\section*{Recurrence coefficients from Hankel determinants: limits and scaling}

\subsection*{1. Conventions and result}

Let $w$ be a positive measure on the real line with infinitely many points of support, finite moments $\mu_k=\int x^k\,dw$ and $\mu_0=1$. Write $\langle f\rangle=\int f\,dw$. Define
\begin{equation}
D_n=\det[\mu_{i+j}]_{i,j=0}^{n-1},\qquad D_0=1 .
\end{equation}
For real $c_i$, not all zero, $\sum_{ij}c_ic_j\mu_{i+j}=\langle(\sum_i c_ix^i)^2\rangle>0$. Hence $D_n>0$ for every $n$.

The monic orthogonal polynomials are
\begin{equation}
p_n(x)=\frac{1}{D_n}\det\begin{pmatrix}
\mu_0&\mu_1&\cdots&\mu_n\\
\vdots&\vdots&&\vdots\\
\mu_{n-1}&\mu_n&\cdots&\mu_{2n-1}\\
1&x&\cdots&x^n\end{pmatrix}.
\end{equation}
Proof: $\langle p_n x^k\rangle$ replaces the last row by $(\mu_k,\dots,\mu_{k+n})$. For $k<n$ two rows coincide and the determinant vanishes. For $k=n$ it equals $D_{n+1}$. Therefore
\begin{equation}
h_n=\langle p_n^2\rangle=\langle p_nx^n\rangle=\frac{D_{n+1}}{D_n}.
\end{equation}

Expand $xp_n-p_{n+1}$, of degree at most $n$, in $p_0,\dots,p_n$. The coefficient of $p_k$ is $\langle p_n\,xp_k\rangle/h_k$, which vanishes for $k<n-1$. For $k=n-1$ it is $h_n/h_{n-1}$. With $p_{-1}=0$,
\begin{equation}
p_{n+1}=(x-a_n)p_n-b_np_{n-1},\qquad
b_n=\frac{h_n}{h_{n-1}}=\frac{D_{n+1}D_{n-1}}{D_n^2}>0\quad(n\ge1).
\end{equation}
Let $D_n'$ be $D_n$ with its last column $(\mu_{n-1},\dots,\mu_{2n-2})^T$ replaced by $(\mu_n,\dots,\mu_{2n-1})^T$, and $D_0'=0$. The coefficient of $x^{n-1}$ in $p_n$ is $-D_n'/D_n$. Comparing powers $x^n$ in the recurrence gives
\begin{equation}
a_n=\frac{D_{n+1}'}{D_{n+1}}-\frac{D_n'}{D_n}.
\end{equation}

For a symmetric measure the odd moments vanish, $p_n$ has the parity of $n$, and $a_n=0$. The first determinants then yield
\begin{equation}
b_1=\mu_2,\qquad b_2=\frac{\mu_4}{\mu_2}-\mu_2,\qquad
b_3=\frac{\mu_2\mu_6-\mu_4^2}{\mu_2(\mu_4-\mu_2^2)} .
\end{equation}

\subsection*{2. Dimensional analysis}

Map $x\to\lambda x+c$ with $\lambda>0$. The monic polynomials become $\lambda^np_n((x-c)/\lambda)$, so
\begin{equation}
a_n\to\lambda a_n+c,\quad b_n\to\lambda^2b_n,\quad
h_n\to\lambda^{2n}h_n,\quad D_n\to\lambda^{n(n-1)}D_n .
\end{equation}
If $x$ is an energy, $a_n$ is an energy and $b_n$ an energy squared. A shift of the energy zero enters $a_n$ and leaves $b_n$ and $D_n$ unchanged.

For a symmetric measure, $\mu_2$ and $\mu_4$ form one dimensionless group, $\kappa=\mu_4/\mu_2^2$, and
\begin{equation}
\frac{b_2}{b_1}=\kappa-1,\qquad
\frac{\partial\ln b_2}{\partial\ln\mu_4}=\frac{\kappa}{\kappa-1}.
\end{equation}
\begin{itemize}
\item $\kappa\to1^+$: $b_2/b_1\to0$. The relative sensitivity to $\mu_4$ diverges as $1/(\kappa-1)$.
\item $\kappa\to\infty$: $b_2/b_1=\kappa(1-1/\kappa)$. The sensitivity tends to 1.
\item Crossover: $b_2=b_1$ at $\kappa=2$.
\end{itemize}

\subsection*{3. Model: a two-dimensional channel}

Take one orbital per site of a square lattice, with lattice constant 1, hopping $t_x=t>0$ and $t_y=rt$, $r\ge0$. The energy zero is the site energy. With $X=2\cos k_x$ and $Y=2\cos k_y$,
\begin{equation}
E=t(X+rY),\qquad \langle f\rangle=\int_{-\pi}^{\pi}\!\int_{-\pi}^{\pi}f(E)\,\frac{dk_x\,dk_y}{4\pi^2}.
\end{equation}
The shift $k_x\to k_x+\pi$, $k_y\to k_y+\pi$ reverses $E$, so the measure is symmetric. From $\langle X^{2m}\rangle=\binom{2m}{m}$,
\begin{align}
\mu_2&=2t^2(1+r^2),\qquad \mu_4=6t^4(1+4r^2+r^4),\\
\mu_6&=20t^6(1+9r^2+9r^4+r^6).
\end{align}
Scaling fixes $b_n=t^2\beta_n(r)$. Insertion gives
\begin{align}
\beta_1&=2(1+r^2),\qquad \beta_2=\frac{1+8r^2+r^4}{1+r^2},\\
\beta_3&=\frac{1+28r^2+18r^4+28r^6+r^8}{(1+r^2)(1+8r^2+r^4)} .
\end{align}
At $r=1$: $\mu_2=4t^2$, $\mu_4=36t^4$, $b_1=4t^2$, $b_2=5t^2$, $b_3=\tfrac{19}{5}t^2$.

\subsection*{4. Anisotropy at fixed order}

\textbf{Small $r$.} For a polynomial $f$, average over $Y$ with $\langle Y\rangle=0$, $\langle Y^2\rangle=2$:
\begin{equation}
\langle f(X+rY)\rangle=\langle f(X)\rangle+r^2\langle f''(X)\rangle+O(r^4).
\end{equation}
At $r=0$, set $X=2\cos\theta$. Then $p_n=C_n(X)=2\cos n\theta$ for $n\ge1$, with $h_n=2$, in units of $t$. The first-order change of $p_n$ has degree below $n$ and is orthogonal to $p_n$. It therefore drops out of $h_n$ at order $r^2$, and
\begin{equation}
h_n=2+r^2\langle(C_n^2)''\rangle+O(r^4),\qquad C_n^2=2+C_{2n}.
\end{equation}
Differentiate with $dX=-2\sin\theta\,d\theta$:
\begin{equation}
C_{2n}'=2n\frac{\sin2n\theta}{\sin\theta}=2n\sum_{j=1}^{n}C_{2j-1},\qquad
\langle C_{2j-1}'\rangle=(2j-1)\left\langle\frac{\sin(2j-1)\theta}{\sin\theta}\right\rangle=2j-1 .
\end{equation}
The sum of the first $n$ odd numbers is $n^2$, so $\langle C_{2n}''\rangle=2n^3$. Thus $h_n=2(1+n^3r^2)+O(r^4)$ for $n\ge1$, while $h_0=1$. The ratios are
\begin{equation}
\beta_1=2+2r^2,\qquad
\beta_n=1+(3n^2-3n+1)r^2+O(r^4)\quad(n\ge2).
\end{equation}

\textbf{Large $r$.} Exchanging the axes gives $\beta_n(r)=r^2\beta_n(1/r)$. Hence
\begin{equation}
\beta_1=2r^2+2,\qquad \beta_n=r^2+(3n^2-3n+1)+O(r^{-2})\quad(n\ge2).
\end{equation}

\textbf{Crossovers.} The leading forms $1$ and $r^2$ meet at $r=1$. The first correction equals the small-$r$ leading term at
\begin{equation}
r_n=(3n^2-3n+1)^{-1/2}\quad(n\ge2),\qquad r_2=1/\sqrt7 .
\end{equation}
This scale decreases as $1/(\sqrt3\,n)$ for large $n$. The order of $b_1$ and $b_2$ changes where $\kappa=2$, that is $r^4-4r^2+1=0$:
\begin{equation}
r_\pm=\sqrt{2\pm\sqrt3},\qquad r_-=0.518,\quad r_+=1.93.
\end{equation}
Between these values $b_2>b_1$; outside them $b_2<b_1$.

\subsection*{5. Large order}

The density of $E$ is the convolution of the densities of $tX$ and $rtY$. It is positive inside $[-A,A]$, $A=2t(1+r)$, and zero outside. Rakhmanov's theorem, for a measure with density positive almost everywhere on its supporting interval, gives
\begin{equation}
b_n\to\frac{A^2}{4}=t^2(1+r)^2\qquad(n\to\infty).
\end{equation}
From $D_n=\prod_{k=0}^{n-1}h_k$ and $h_k=\prod_{j=1}^kb_j$,
\begin{equation}
D_n=\prod_{k=1}^{n-1}b_k^{\,n-k},\qquad
\frac{1}{n(n-1)}\ln\frac{D_n}{t^{n(n-1)}}\to\ln(1+r).
\end{equation}
The second statement is a weighted mean of $\tfrac12\ln\beta_k$ with total weight $\sum_{k=1}^{n-1}(n-k)=n(n-1)/2$, normalised to one.

The limits in $n$ and $r$ produce different leading powers. At fixed $n$ the correction is of order $r^2$ with a coefficient that grows as $3n^2$. At $n\to\infty$ first, it is $2r+r^2$. Equating the two corrections defines a crossover order:
\begin{equation}
(3n_*^2-3n_*+1)r^2=2r+r^2
\quad\Rightarrow\quad
n_*=\frac12\left(1+\sqrt{1+\frac{8}{3r}}\right).
\end{equation}
For $r\to0$, $n_*\simeq\sqrt{2/(3r)}$. This is a matching estimate from the two leading corrections.

The curves for $b_1$ and $b_2$ cross at $r_-=0.518$ and $r_+=1.93$, and each curve is symmetric under $r\to1/r$ on the logarithmic axis. Plotted are the full expressions for $b_1$, $b_2$ and $b_3$, divided by the large-order limit $t^2(1+r)^2$, against $r$; this ratio does not depend on $t$. The horizontal line at 1 marks the limit $n\to\infty$ at fixed $r$.

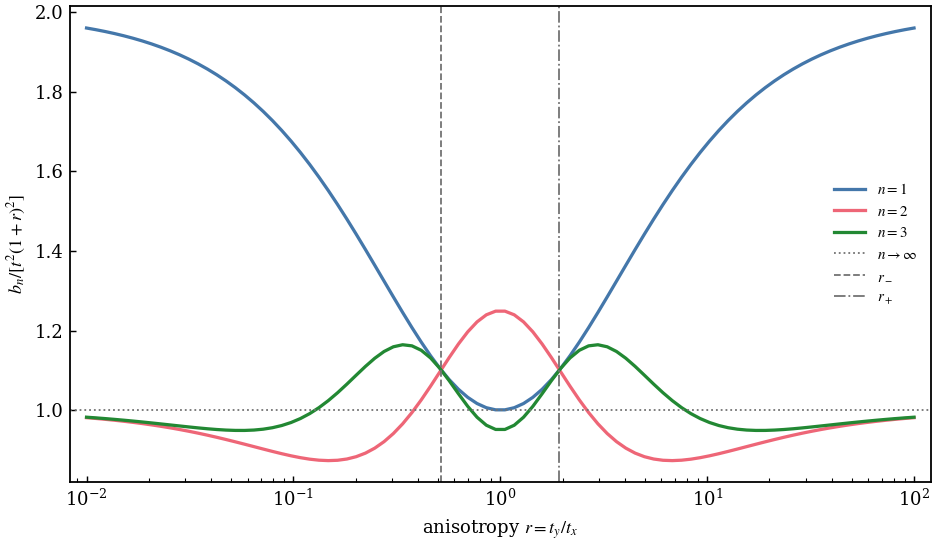

\subsection*{6. Diagonal hopping: an asymmetric measure}

Set $r=1$ and add hopping $t'=st$, $s\ge0$, to the four diagonal neighbours: $E=t(X+Y+sXY)$. Independence of $X$ and $Y$ gives $\mu_1=0$ and
\begin{equation}
\mu_2=4t^2(1+s^2),\qquad \mu_3=24t^3s,\qquad \mu_4=36t^4(1+4s^2+s^4).
\end{equation}
Now $D_2=\mu_2$ and $D_3=\mu_2\mu_4-\mu_3^2-\mu_2^3$. Therefore $a_0=0$, $b_1=\mu_2$ and
\begin{align}
a_1&=\frac{\mu_3}{\mu_2}=\frac{6ts}{1+s^2},\\
b_2&=\frac{\mu_4}{\mu_2}-\mu_2-\frac{\mu_3^2}{\mu_2^2}
=t^2\,\frac{5-3s^2+33s^4+5s^6}{(1+s^2)^2}.
\end{align}
\begin{itemize}
\item Small $s$: $a_1=6ts(1-s^2+\cdots)$, $b_1=4t^2(1+s^2)$, $b_2=t^2(5-13s^2+\cdots)$.
\item Large $s$: $a_1=(6t/s)(1-s^{-2}+\cdots)$, $b_1=4t^2s^2(1+s^{-2})$, $b_2=t^2(5s^2+23+\cdots)$.
\item Crossover: the leading forms of each coefficient meet at $s=1$, where $a_1$ has its maximum $3t$.
\end{itemize}
The coefficient $b_2$ turns earlier. With $q=s^2$, $db_2/dq=0$ requires
\begin{equation}
5q^3+15q^2+69q-13=0 .
\end{equation}
The left side increases for $q\ge0$ and is negative at $q=0$, so there is one minimum, at $s=0.425$, with $b_2=3.99\,t^2$.

\subsection*{7. Numbers for the model channel}

Assume $t=0.5$ eV. The orthonormal polynomials $p_n/\sqrt{h_n}$ have off-diagonal recurrence coefficients $\sqrt{b_n}$, which are energies. The assumed anisotropies are $r=0.1$ and $r=0.5$; the isotropic lattice has $r=1$. All entries below have $s=0$.

\begin{center}
\begin{tabular}{ccccc}
$r$ & $\sqrt{b_1}$ (eV) & $\sqrt{b_2}$ (eV) & $\sqrt{b_3}$ (eV) & $\sqrt{b_\infty}$ (eV)\\
\hline
0.1 & 0.711 & 0.517 & 0.542 & 0.550\\
0.5 & 0.791 & 0.783 & 0.790 & 0.750\\
1 & 1 & 1.12 & 0.975 & 1
\end{tabular}
\end{center}

At $r=0.1$ the full expression gives $\beta_2=1.0694$ and the truncated form $1+7r^2$ gives 1.0700. The matching order is $n_*=3.13$.

For the isotropic lattice with an assumed diagonal ratio $s=0.2$, the coefficients are $a_1=0.577$ eV, $b_1=1.04$ eV$^2$ and $b_2=1.14$ eV$^2$. At $s=0$ they are $a_1=0$, $b_1=1$ eV$^2$ and $b_2=1.25$ eV$^2$. At $s=0.2$ the diagonal hopping thus raises $b_1$ and lowers $b_2$.